\paragraph{What is counted.}
Take a model slit pore in a porous silica interlayer dielectric, in equilibrium with N$_2$ gas at temperature $T$ and chemical potential $\mu$. Each wall carries independent columns of adsorption places. A column holds at most $p$ molecules, where the integer $p\ge1$ is set by the pore width, and it fills from the wall outwards without gaps. Each molecule adds the same energy $\varepsilon$, whatever its layer; the free energy of its motion within its place is included in $\varepsilon$. Permuting identical molecules gives no new state, so each occupancy $n=0,\dots,p$ counts once. With
\begin{equation}
x=\frac{\varepsilon-\mu}{k_BT},\qquad y=e^{-x},\qquad Z=\sum_{n=0}^{p}y^n ,
\end{equation}
its grand canonical probability is $w_n=y^n/Z$. Differentiating the sum gives the mean and the variance,
\begin{equation}\label{eq:mom}
\bar n=-\frac{d\ln Z}{dx},\qquad \sigma^2=\frac{d^2\ln Z}{dx^2}=-\frac{d\bar n}{dx}.
\end{equation}
The sum is finite, so both exist for every real $x$.

\paragraph{The smallest column beyond Fermi.}
For $p=1$ the weights $1$ and $y$ give the Fermi function $1/(e^x+1)$. The first new case is $p=2$. Listing the wall layer first, its states are $00$, $10$ and $11$; the stacking rule excludes $01$. Hence $Z=1+y+y^2=e^{-x}(1+2\cosh x)$, and
\begin{equation}\label{eq:three}
\bar n=\frac{y+2y^2}{1+y+y^2}=1-\frac{2\sinh x}{1+2\cosh x},\qquad
\sigma^2=\frac{4+2\cosh x}{(1+2\cosh x)^2}.
\end{equation}
At $x=0$ the three states are equally likely, with $\bar n=1$ and $\sigma^2=2/3$. Since $\bar n-1$ is odd in $x$, we have $\bar n(x)+\bar n(-x)=2$.

\paragraph{The general statement contains this column.}
For any $p$ and $x\ne0$, summing the geometric series and applying \eqref{eq:mom} gives the Gentile distribution,
\begin{equation}\label{eq:gentile}
Z=\frac{1-e^{-(p+1)x}}{1-e^{-x}},\qquad
\bar n=\frac{1}{e^x-1}-\frac{p+1}{e^{(p+1)x}-1}.
\end{equation}
For $p=1$ the common denominator $e^{2x}-1$ leaves the numerator $e^x-1$, which cancels to give the Fermi function. For $p=2$,
\begin{equation}
\frac{y}{1-y}-\frac{3y^3}{1-y^3}=\frac{y(1-y)(1+2y)}{(1-y)(1+y+y^2)},
\end{equation}
which is \eqref{eq:three} once the factor $1-y$ is removed.

\paragraph{Why there is no pole at $x=0$.}
Both terms of $\bar n$ in \eqref{eq:gentile} begin with $1/x$, and these poles cancel. To find what remains, centre the sum and use $\ln(\sinh u/u)=u^2/6+O(u^4)$:
\begin{equation}
\ln Z=-\frac{px}{2}+\ln\frac{\sinh[(p+1)x/2]}{\sinh(x/2)}
=\ln(p+1)-\frac{px}{2}+\frac{p(p+2)}{24}x^2+O(x^4).
\end{equation}
Then \eqref{eq:mom} gives
\begin{equation}\label{eq:centre}
\bar n(0)=\frac p2,\qquad \sigma^2(0)=\frac{p(p+2)}{12}.
\end{equation}
For $p=2$ these are the values $1$ and $2/3$ found above.

\paragraph{Where the symmetry comes from.}
Relabel the states by the number of vacancies, $p-n$. The sum becomes $Z(x)=e^{-px}Z(-x)$, and its logarithmic derivative gives
\begin{equation}\label{eq:sym}
\bar n(x)+\bar n(-x)=p .
\end{equation}
The vacancies therefore follow the same distribution as the molecules, with $x$ reversed.

\paragraph{The Bose limit needs $x>0$.}
At fixed $x>0$ the second term of $\bar n$ in \eqref{eq:gentile} vanishes as $p\to\infty$, leaving the Bose function $n_B=1/(e^x-1)$. At $x=0$ the mean $p/2$ grows without bound. At fixed $x<0$, equation \eqref{eq:sym} gives $p-\bar n\to1/(e^{|x|}-1)$: the column fills, and the Bose function counts its vacancies.

\paragraph{What the subtracted term means.}
Define a lowering operator on the $p+1$ states by $b|n\rangle=\sqrt n\,|n-1\rangle$. Its adjoint obeys $b^\dagger|p\rangle=0$, and the column Hamiltonian is $\varepsilon b^\dagger b$. For $p=2$,
\begin{equation}
b=\begin{pmatrix}0&1&0\\0&0&\sqrt2\\0&0&0\end{pmatrix},\qquad
[b,b^\dagger]=\begin{pmatrix}1&0&0\\0&1&0\\0&0&-2\end{pmatrix}.
\end{equation}
For general $p$, the product $bb^\dagger$ has the eigenvalue $n+1$ below the cap and $0$ at it, so $[b,b^\dagger]=1-(p+1)|p\rangle\langle p|$. The relation $w_{n+1}=yw_n$ implies $\langle b^\dagger b\rangle=y\langle bb^\dagger\rangle$, that is, $\bar n=y[\bar n+1-(p+1)w_p]$. For $x>0$ this rearranges to
\begin{equation}\label{eq:deficit}
\bar n=n_B(1-\delta_p),\qquad
\delta_p=(p+1)w_p=\frac{p+1}{\sum_{k=0}^{p}e^{kx}} .
\end{equation}
The fractional shortfall from the Bose value is thus $p+1$ times the probability of a full column. It decreases with $p$, because $1/\delta_p$ is the average of the first $p+1$ terms of an increasing sequence.

\paragraph{From $x$ to a pressure.}
Take the gas to be ideal, so that $\mu$ varies with the pressure $P$ as $k_BT\ln P$ at fixed $T$. If $P_*$ is the pressure at which $\mu=\varepsilon$, then
\begin{equation}
y=\frac{P}{P_*},\qquad \Gamma=s\,\bar n,\qquad \frac{d\bar n}{d\ln P}=\sigma^2 ,
\end{equation}
where $s$ is the number of columns and $\Gamma$ the number of adsorbed molecules per unit wall area. The slope of the isotherm $\bar n$ against $\ln P$ is the variance of one column.

Let $T$ be 77 K and $p=2$, with the assumed model parameters $P_*$ = 10 kPa and $s$ = 6 nm$^{-2}$. The model pore then has the following isotherm; in the middle row the Gentile entry is the limit \eqref{eq:centre}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$P$ (kPa) & $\varepsilon-\mu$ (meV) & $\bar n$ from \eqref{eq:three} & $\bar n$ from \eqref{eq:gentile} & $\sigma^2$ & $\Gamma$ (nm$^{-2}$)\\
\hline
2.5 & 9.20 & 0.2857 & 0.2857 & 0.2993 & 1.71\\
5 & 4.60 & 0.5714 & 0.5714 & 0.5306 & 3.43\\
10 & 0 & 1 & 1 & 2/3 & 6.00\\
20 & -4.60 & 1.4286 & 1.4286 & 0.5306 & 8.57\\
40 & -9.20 & 1.7143 & 1.7143 & 0.2993 & 10.29\\
\hline
\end{tabular}
\end{center}

Rows whose pressures multiply to $P_*^2$ have occupancies adding to 2 and equal variances, as \eqref{eq:sym} and its derivative require. At 5 kPa, equation \eqref{eq:deficit} puts the two-layer column 42.9\,\% below the Bose value. The shortfall is 1.76\,\% for $p=8$ and 0.978\,\% for $p=9$, so nine layers is the smallest cap that comes within one per cent at this pressure.

\paragraph{Two layers differ from two independent places.}
For $0<\bar n<2$, equation \eqref{eq:three} is the quadratic $(2-\bar n)y^2+(1-\bar n)y-\bar n=0$, whose positive root is
\begin{equation}
\frac{P}{P_*}=\frac{\bar n-1+\sqrt{1+6\bar n-3\bar n^2}}{2(2-\bar n)} .
\end{equation}
The model pore is one quarter full at 4.34 kPa and three quarters full at 23.0 kPa, a pressure ratio of 5.30. Admitting the state $01$ would give $Z=(1+y)^2$ and $\bar n=2y/(1+y)$. The same fillings would then lie at $y=1/3$ and $y=3$, a ratio of 9. The stacking rule therefore narrows this filling interval.

\paragraph{The symmetry does not prove equal layer energies.}
Give the two layers the energies $\varepsilon_1$ and $\varepsilon_2$, and define $x$ with their mean. Then
\begin{equation}
Z=1+gy+y^2,\qquad g=\exp\frac{\varepsilon_2-\varepsilon_1}{2k_BT},\qquad
\bar n=1-\frac{2\sinh x}{g+2\cosh x}.
\end{equation}
Equation \eqref{eq:sym} holds for every $g$, whereas the central slope $\sigma^2(0)=2/(g+2)$ takes the Gentile value $2/3$ just when $g=1$. An assumed difference $\varepsilon_2-\varepsilon_1$ of 20 meV at 77 K gives $g$ = 4.51 and lowers the slope to 0.307. Within the two-layer model, the slope at half filling thus decides whether the energies are equal.

That the slope, and not the symmetry, tells the cases apart is seen in the isotherms $\bar n$ against $\ln P$, drawn at 77 K and $P_*$ = 10 kPa for two stacked layers of equal energy, for two with $\varepsilon_2-\varepsilon_1$ = 20 meV, and for two independent places of equal energy. All three pass through $\bar n=1$ at $P_*$ and are symmetric about that point. The Gentile column is the steepest there, with slope $2/3$, against $1/2$ for the independent places and 0.307 for the unequal layers.

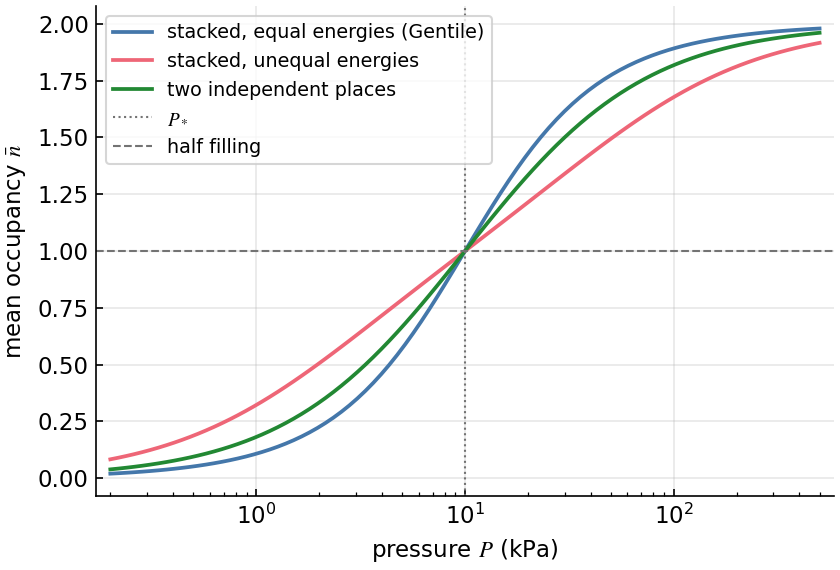

\paragraph{The cap is no new exchange symmetry.}
Represent two columns by Bose modes $a_1,a_2$, and admit states with at most two quanta in each. Introduce the rotated modes $c=(a_1+a_2)/\sqrt2$ and $d=(a_1-a_2)/\sqrt2$. The admitted state with occupancies $(2,1)$ becomes
\begin{equation}
\frac{(a_1^\dagger)^2a_2^\dagger}{\sqrt2}|0\rangle
=\frac{(c^\dagger+d^\dagger)^2(c^\dagger-d^\dagger)}{4}|0\rangle
=\frac{\sqrt6\,|3,0\rangle+\sqrt2\,|2,1\rangle-\sqrt2\,|1,2\rangle-\sqrt6\,|0,3\rangle}{4},
\end{equation}
where the last kets count quanta in $c$ and $d$. With probability $3/4$ one rotated mode holds three quanta, so the cap depends on the one-particle basis. Exchange symmetry is independent of that basis, because applying the same unitary transformation to every particle commutes with permutations. The Gentile distribution of this pore therefore expresses a constraint on the columns: each has $p+1$ equally spaced states, and each state is counted once.